Annotated result: a hole gas in Ga-polar GaN on AlGaN, without acceptors

A Ga-polar GaN layer of thickness t lies on a thick, field-free AlGaN layer. With no acceptor in either layer, the hole density per area at their interface is

p_s = 0 for t ≤ t_h,
q p_s = σ − (ε/t)(E_g/q − φ_b) for t ≥ t_h,
t_h = ε(E_g/q − φ_b)/σ.

Here q > 0 is the elementary charge, ε the permittivity of GaN along its polar axis, E_g its band gap (an energy) and φ_b the electron barrier at its surface (a voltage). The holes are treated as a sheet at the valence-band edge, without confinement, filling or thermal energy. The comments below supply the steps.

[1] At "Ga-polar": the axis and the signs

Let z run along the layer normal, from the AlGaN towards the free surface. The interface is at z = 0 and the surface at z = t. Ga-polar means that, in the bonds parallel to the polar axis, the direction from the Ga atom to the N atom is +z. F denotes the z-component of the electric field.

Let P_G and P_A be the z-components of the polarisation of GaN and AlGaN at zero field, each in its actual state of strain. The displacement in the GaN is then

D = εF + P_G,

where ε is the slope dD/dF under the same mechanical conditions that define P_G. The premise about the material pair is P_G > P_A, and σ is defined as

σ = P_G − P_A > 0.

Turning both crystals over reverses the signs of P_G and P_A, so the difference changes sign too. The orientation therefore decides whether the interface attracts holes or electrons.

[2] At "σ": a magnitude, with a negative charge behind it

The bound charge density is −dP/dz. Integrated across the interface at zero field, it gives

−∫ (dP/dz) dz = −(P_G − P_A) = −σ.

The result depends on the end values of P alone, so the shape of the transition drops out. The interface carries a negative bound sheet, which attracts holes.

The extra polarisation caused by F is already contained in ε. Adding it to σ as well would count it twice.

[3] At "field-free": one boundary condition gives the field

In the AlGaN the field is zero, so D = P_A there. The free charge at the interface is that of the holes, q p_s. Gauss's law for D across z = 0 reads

(εF + P_G) − P_A = q p_s,

and therefore

εF = −(σ − q p_s).   (a)

The GaN contains no dopants and, away from the interface, no carriers. Hence dD/dz = 0 inside it, and F has the same value from z = 0 to z = t. For q p_s < σ the field points from the surface down to the interface.

A field-free AlGaN layer must also be free of net charge. The premises for this are that it has no ionised dopants, and that at z = 0 its valence edge lies below that of GaN and its conduction edge above that of GaN. Comment [6] shows that the Fermi level then lies in the AlGaN gap.

[4] At "E_g/q − φ_b": following the bands from surface to interface

The conduction-band edge E_c is an electron energy, so dE_c/dz = qF. By (a) it falls towards the surface:

E_c(0) − E_c(t) = −qFt = q t(σ − q p_s)/ε.   (b)

The surface barrier is defined by E_c(t) − E_F = qφ_b, with 0 < qφ_b < E_g. It is held fixed by surface states at the Fermi level E_F, numerous enough that a change in their filling does not shift the level.

The valence edge is E_v = E_c − E_g. Combining this with (b) gives its position at the interface:

E_v(0) − E_F = qφ_b − E_g + q t(σ − q p_s)/ε.   (c)

At the surface, E_F − E_v(t) = E_g − qφ_b. The combination E_g/q − φ_b is thus the hole barrier at the surface, expressed as a voltage. Raising the electron barrier lowers the hole barrier.

[5] At "hole gas": the condition that fixes p_s

Equation (c) has two unknowns, p_s and E_v(0). The second relation is the occupation rule of the sheet model. The hole states lie at E_v(0), their number is unlimited, and thermal energy is dropped. Three cases follow:

• E_v(0) < E_F: the states hold no holes, p_s = 0.
• E_v(0) = E_F: any p_s ≥ 0 is allowed.
• E_v(0) > E_F: the number of holes would grow without limit, so this is excluded.

When p_s > 0, the second case holds. Setting the left side of (c) to zero gives

q t(σ − q p_s)/ε = E_g − qφ_b,

and division by qt/ε yields

q p_s = σ − (ε/t)(E_g/q − φ_b).   (d)

[6] At "p_s = 0 for t ≤ t_h": both branches are needed

Formula (d) gives a negative density for small t, which no hole gas can have. Its right side vanishes at

t_h = ε(E_g/q − φ_b)/σ.

For t < t_h the first case applies. With p_s = 0, (c) becomes

E_v(0) − E_F = −(E_g − qφ_b)(1 − t/t_h) < 0,

which agrees with an empty valence-band sheet. For t > t_h the same expression would be positive, so p_s = 0 is excluded and (d) applies. The two branches meet at t_h with p_s = 0.

In both branches q p_s < σ, so F < 0. Two consequences close the argument of [3]. First, E_v is highest at z = 0, so the holes gather at the interface. Second, E_c(0) > E_c(t) > E_F, while E_v(0) ≤ E_F. With the band edges ordered as in [3], E_F lies inside the AlGaN gap, and that layer stays empty of carriers.

[7] At "without acceptors": where the electrons went

Each hole is a missing valence electron. To find that electron, apply Gauss's law at the surface. Let the space above be field-free, so that D = 0 there. The free charge Q_s in the surface states is then

Q_s = 0 − (εF + P_G) = −(q p_s − σ + P_G) = −P_A − q p_s.

The sum Q_s + q p_s = −P_A contains neither p_s nor t. For every hole at the interface, the surface states hold one more electron. The surface states thus take the part that acceptors play in a doped layer, at a distance t from the holes.

[8] At "for t ≥ t_h": the energy balance behind the transfer

Move p electrons per area from the valence edge at the interface to the surface states. Without the field, each transfer costs E_g − qφ_b, because the surface level lies qφ_b below the conduction edge. The field energy per area is

∫₀ᵗ (εF²/2) dz = t(σ − qp)²/(2ε).

The energy per area that depends on p is therefore

U(p) = p(E_g − qφ_b) + t(σ − qp)²/(2ε).

Its derivatives are

dU/dp = E_g − qφ_b − q t(σ − qp)/ε,
d²U/dp² = q²t/ε > 0.

U is convex, so it has one minimum on p ≥ 0. At p = 0 the slope is (E_g − qφ_b)(1 − t/t_h). For t < t_h this is positive and the minimum stays at p = 0. For t > t_h it is negative, and the minimum moves to dU/dp = 0, which is (d). The hole gas forms because the field energy released exceeds the cost of the transfer.

[9] At "− (ε/t)": what further thickness does

In terms of t_h, (d) becomes

p_s = (σ/q)(1 − t_h/t).

The density rises with t and tends to σ/q as t → ∞. From (a), the field magnitude above threshold is

|F| = (σ − q p_s)/ε = (E_g/q − φ_b)/t.

The voltage across the GaN is then the fixed value E_g/q − φ_b. Below threshold the field is fixed at σ/ε and the voltage grows with t. Above threshold the voltage is fixed and the field falls.

The dependence on the barrier also follows from (d): ∂p_s/∂φ_b = ε/(qt).

[10] At "without confinement": the shift of the threshold

Let the first hole have an effective mass m along z and face a hard wall at z = 0. At threshold p_s → 0, so the field magnitude is F₀ = σ/ε. Hole energy is counted downwards from E_v(0), and the linear potential is continued to large z:

−(ħ²/2m) ψ″ + qF₀z ψ = Eψ, with ψ(0) = 0.

Set z = ℓξ and E = λqF₀ℓ, with ℓ³ = ħ²/(2mqF₀). The equation becomes −ψ″ + ξψ = λψ, where primes now mean d/dξ. Its decaying solution is the Airy function Ai(ξ − λ). The wall requires Ai(−λ) = 0, and the smallest root is λ₁ = 2.338. The lowest hole level is E₁ = λ₁qF₀ℓ.

This level reaches the Fermi level when E_v(0) − E₁ = E_F. In the threshold condition E_g is thus replaced by E_g + E₁, and the threshold becomes

t_c = ε[(E_g + E₁)/q − φ_b]/σ = t_h + E₁/(qF₀) = t_h + λ₁ℓ.

The added thickness λ₁ℓ is the distance at which the potential energy qF₀z equals E₁.

[11] Illustration: 30 nm of GaN on relaxed Al0.3Ga0.7N

Two compiled values for bulk GaN at 300 K enter, and both are carried over to the strained layer: E_g = 3.44 eV (Wing 2021) and ε/ε₀ = 10.4 along the polar axis (Ioffe Institute). The polarisation difference σ = 0.025 C/m² and the surface barrier φ_b = 1.0 V are assumed, so the results are those of the model.

The bound sheet corresponds to σ/q = 1.56 × 10¹³ cm⁻². The hole barrier at the surface is E_g/q − φ_b = 2.44 V. The threshold thickness is

t_h = 8.99 nm.

The layer is thicker than this, so the second branch applies:

p_s = 1.09 × 10¹³ cm⁻².

The holes compensate a fraction 0.700 of the bound interface charge. The field left in the GaN has the magnitude 0.0813 V/nm, compared with σ/ε = 0.271 V/nm without holes. Since φ_b is assumed, its influence matters: p_s changes by 1.92 × 10¹² cm⁻² per volt of barrier.

How does the hole density build up with thickness, and where does the assumed barrier matter most? The plot shows p_s from the two branches against t for three values of φ_b, with σ = 0.025 C/m², E_g = 3.44 eV and ε/ε₀ = 10.4 held fixed. Each curve leaves zero at its own t_h, earlier for a higher φ_b, and then flattens towards σ/q; once all three layers hold holes, the curves draw together as t grows.

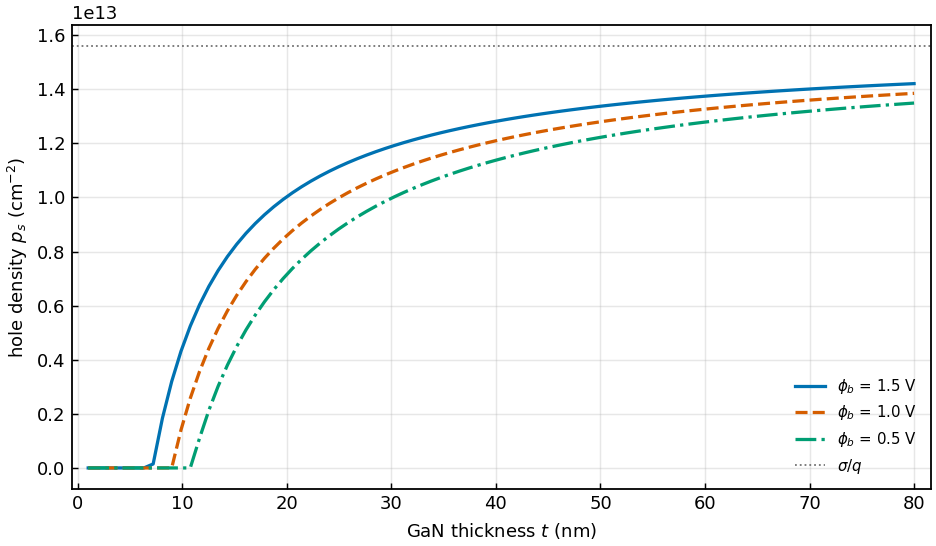

With an assumed hole mass of 1.5 electron masses, comment [10] gives E₁ = 0.288 eV and moves the threshold to t_c = 10.0 nm. The layer exceeds this thickness as well, so the model retains its hole gas when the confinement of the first hole is included.